SATURATED RIPPLE HEIGHT JUST ABOVE THRESHOLD: SOLUTION KEY

PROBLEM

The height h(x, t) of a model silica surface under ion erosion is measured from a plane that recedes with the mean erosion. It obeys the damped equation

h_t = −A h − S h_xx − B h_xxxx + (L/2) h_x²,

where subscripts x and t denote derivatives, A, S and B are positive, and L is real and nonzero. Define

k = √(S/(2B)), λ = 2π/k, r = S²/(4B) − A.

Let r be positive and small compared with Bk⁴, with S, B and L held fixed. Show in two ways that the ripple of period λ saturates with the leading-order amplitude

a_s = 6 √(rB)/|L|.

The amplitude a is the coefficient of the fundamental in h = a cos kx + other harmonics. Angle brackets ⟨ ⟩ denote the average over one period λ.

PREPARATION: THE EQUATION IN TERMS OF r

From the definition of k, S = 2Bk². Hence S²/(4B) = Bk⁴ and A = Bk⁴ − r. With the operator P = ∂²/∂x² + k², the linear terms combine into

−A h − S h_xx − B h_xxxx = r h − B P²h,

because P² = ∂⁴/∂x⁴ + 2k² ∂²/∂x² + k⁴. The equation becomes

h_t = r h − B P²h + (L/2) h_x².     (1)

For a harmonic cos nkx, P multiplies by k²(1 − n²). Its linear growth rate is therefore

σ_n = r − Bk⁴(n² − 1)².

The fundamental, n = 1, grows at the rate r. The mean, n = 0, has the rate r − Bk⁴ = −A. The second harmonic has the rate r − 9Bk⁴, and higher harmonics have still more negative rates. For 0 < r < Bk⁴ the fundamental is thus the one growing harmonic of period λ.

FIRST DERIVATION: SLOW EVOLUTION OF THE AMPLITUDE

Step 1. Scaling.
Introduce a small parameter ε and write r = ε²ρ, with ρ fixed. Let the ripple evolve on the slow time T = ε²t, after the transients of the damped harmonics have decayed. Expand

h = εh₁ + ε²h₂ + ε³h₃ + ...

Place the origin at a crest and take h even in x. Equation (1) is unchanged by x → −x, so an even profile stays even.

Step 2. Order ε.
Equation (1) gives P²h₁ = 0. The even periodic solution is

h₁ = α(T) cos kx.

Let α contain the whole fundamental, so that h₂ and h₃ have no cos kx part.

Step 3. Order ε².
The time derivative and the term r h do not enter at this order. What remains is

B P²h₂ = (L/2) h₁ₓ² = (L/2) α²k² sin² kx = (Lα²k²/4)(1 − cos 2kx).

P² multiplies a constant by k⁴ and cos 2kx by 9k⁴. Therefore

h₂ = Lα²/(4Bk²) − [Lα²/(36Bk²)] cos 2kx.

The constant shifts the mean height. It has no slope and does not act back on the ripple through h_x².

Step 4. Order ε³.
The terms of this order are

(dα/dT) cos kx = ρα cos kx − B P²h₃ + L h₁ₓ h₂ₓ.

The two slopes are

h₁ₓ = −kα sin kx,
h₂ₓ = [Lα²/(18Bk)] sin 2kx.

With sin kx sin 2kx = (cos kx − cos 3kx)/2, their product gives

L h₁ₓ h₂ₓ = −[L²α³/(36B)](cos kx − cos 3kx).

Step 5. Solvability.
Multiply the equation of Step 4 by 2 cos kx and average over λ. Two integrations by parts for each factor P move P² from h₃ onto cos kx, where it gives zero. The result is

dα/dT = ρα − L²α³/(36B).

The remaining cos 3kx term is balanced by h₃, since P² multiplies cos 3kx by the nonzero factor 64k⁴.

Step 6. Saturation.
Return to a = εα and t:

da/dt = r a − L²a³/(36B).     (2)

A nonzero steady amplitude requires r = L²a²/(36B). Taking a > 0,

a_s = 6 √(rB)/|L|.

Step 7. Approach to saturation.
Multiplying (2) by 2a gives a logistic equation for a². With a = a_i > 0 at t = 0, its solution is

a² = a_s² / [1 + (a_s²/a_i² − 1) exp(−2rt)].

Since r > 0, a tends to a_s for every positive a_i for which (2) applies. This completes the first derivation.

SECOND DERIVATION: BALANCE OF MEAN SQUARE SLOPE

Step 1. Steady slope equation.
Consider a steady ripple and let u = h_x. Differentiating (1) with h_t = 0 gives

0 = r u − B P²u + L u u_x.     (3)

Step 2. An integral balance.
Multiply (3) by u and average over λ. The nonlinear term vanishes for a smooth periodic slope:

L⟨u²u_x⟩ = (L/3)⟨(u³)_x⟩ = 0.

Integration by parts also gives ⟨u P²u⟩ = ⟨(Pu)²⟩. With g = Pu, the balance is

r⟨u²⟩ = B⟨g²⟩.     (4)

No expansion in amplitude has been used to obtain (4). The nonlinearity redistributes mean square slope among harmonics without changing its total.

Step 3. Separate the fundamental.
Choose the origin so that

u = U sin kx + w, U > 0,

where w contains neither sin kx nor cos kx. Consider a branch of steady ripples on which w and its derivatives are O(U²) as U → 0. Since P sin kx = 0,

g = Pw = O(U²).

The left side of (4) is r(U²/2 + ⟨w²⟩), and the right side is O(U⁴). Hence r = O(U²).

Step 4. Find g to leading order.
Equation (3) can be written as

B Pg = r u + L u u_x.

Here r u = O(U³), while

u u_x = U²k sin kx cos kx + O(U³) = (kU²/2) sin 2kx + O(U³).

Thus

B Pg = (LkU²/2) sin 2kx + O(U³).

The function g has no fundamental. On every other harmonic P multiplies by k²(1 − n²), whose magnitude is at least k², so P can be inverted there without lowering the order of the remainder. For sin 2kx the factor is −3k², which gives

g = −[LU²/(6Bk)] sin 2kx + O(U³).

Step 5. Close the balance.
The mean square of sin 2kx is 1/2. Therefore

⟨g²⟩ = L²U⁴/(72B²k²) + O(U⁵).

Insert this and ⟨u²⟩ = U²/2 + O(U⁴) into (4):

rU²/2 = L²U⁴/(72Bk²) + O(U⁵).

Division by U²/2 yields

r = L²U²/(36Bk²) + O(U³).

Step 6. Return to height.
Integrating the slope U sin kx gives the height −(U/k) cos kx. A shift of the origin by half a period changes its sign, so the amplitude is a = U/k. To leading order r = L²a²/(36B), and again

a_s = 6 √(rB)/|L|.

This completes the second derivation.

WHAT EACH ROUTE ASSUMES

Both routes assume a smooth profile of period λ, positive A, S and B, nonzero L, and r small compared with Bk⁴. Both use the response of the second harmonic to the square of the fundamental slope. They close the calculation differently: the first projects the third-order equation onto the fundamental, while the second uses the integral balance (4).

The first route further assumes

• an even profile with amplitude of order √r;
• evolution on the time scale 1/r;
• decay of the transients in the damped harmonics.

In return it gives the time dependence and shows that the saturated amplitude attracts neighbouring amplitudes at fixed period and phase.

The second route further assumes

• that a small steady ripple exists;
• that the part of its slope outside the fundamental is of second order in U.

It requires neither an even profile nor an evolution law for the amplitude. It does not determine whether the steady ripple is stable.

Neither route tests stability against disturbances with periods other than λ.

NUMERICAL APPLICATION

Take the following assumed coefficients as the output of a damped-model fit to the model silica surface:

S = 4 nm²/s
B = 100 nm⁴/s
A = 0.0396 s⁻¹
L = 1 nm/s

1. Period.
λ = 2π √(2B/S) = 44.4 nm.

2. Distance above threshold.
r = S²/(4B) − A = 4.00 × 10⁻⁴ s⁻¹.
The ratio r/(Bk⁴) is 0.0100, so the small parameter √(r/(Bk⁴)) is 0.100.

3. Saturated amplitude.
a_s = 6 √(rB)/|L| = 1.20 nm.

4. Height from trough to crest.
At x = 0 and x = λ/2 the second harmonic has the same value and cancels from the height difference. Through second order, the height from trough to crest is therefore 2a_s = 2.40 nm.

5. Second harmonic.
Its magnitude is |L|a_s²/(36Bk²) = 0.0200 nm. Substitution of a_s gives its ratio to the fundamental as √(r/(Bk⁴))/6 = 0.0167.

6. Time to approach saturation.
Let the initial amplitude be a_i = 0.1 nm, and let f = 0.9 be the fraction of a_s to be reached. Solving the logistic result for time gives

t = [1/(2r)] ln[(a_s²/a_i² − 1)/(1/f² − 1)] = 8020 s.

The amplitude rises from the two smaller initial values and falls from the largest, approaching the same a_s in each case. The curves show the logistic result for a(t) at three initial amplitudes a_i, with S, B, A and L fixed at the values above. The vertical line marks the time at which the ripple starting from a_i = 0.1 nm reaches the fraction f = 0.9 of a_s.

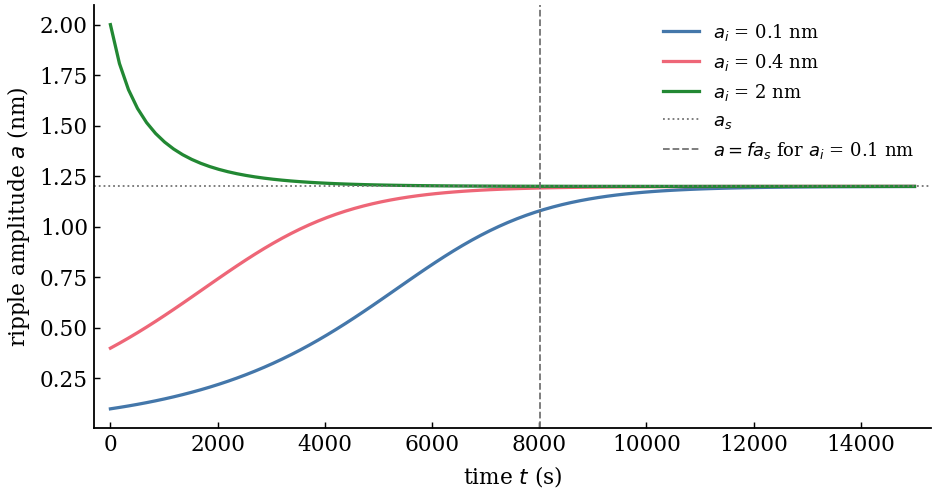

These values belong to the model with its assumed coefficients. If r, B and a_s are instead the known quantities, the same result gives the magnitude of the nonlinear coefficient, |L| = 6 √(rB)/a_s. The sign of L remains undetermined by the amplitude, because a_s depends on L².